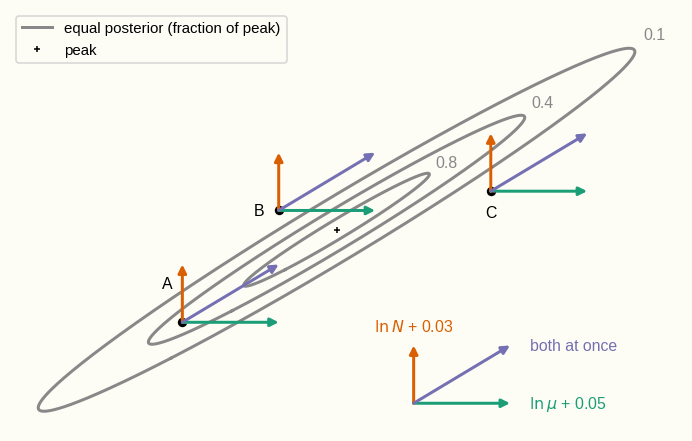

We're fitting a model oxide transistor whose conductance follows $G\propto\mu N^{-a}$: band mobility $\mu$, trap density $N$, and $a=1.93$ at 240 K, $1.29$ at 360 K. There is one reading at each temperature, with 2 % error. Mobility increases to the right, trap density upwards. Three moves are on offer; which gains most posterior depends on where you stand.

Start at B. Follow green: it ends inside the innermost contour. The model conducted too poorly at both temperatures, and extra mobility repairs that. Purple, from the same point, runs alongside the ridge and gets no closer.

Now C, where the model conducts too well at both temperatures. Find the one arrow that ends inside a contour: orange. Traps weren't lacking, since C already sits above the peak; the extra ones offset excess mobility.

At A, either single step leaves the ridge. Purple climbs along it. Let's check what that does to $\ln G$:

- 240 K: $0.05-1.93\times0.03=-0.008$
- 360 K: $0.05-1.29\times0.03=+0.011$

Both changes are smaller than the reading error, and they have opposite signs: the step cancels exactly at a temperature in between.

So use single-parameter moves to reach the ridge, and the joint move to travel along it.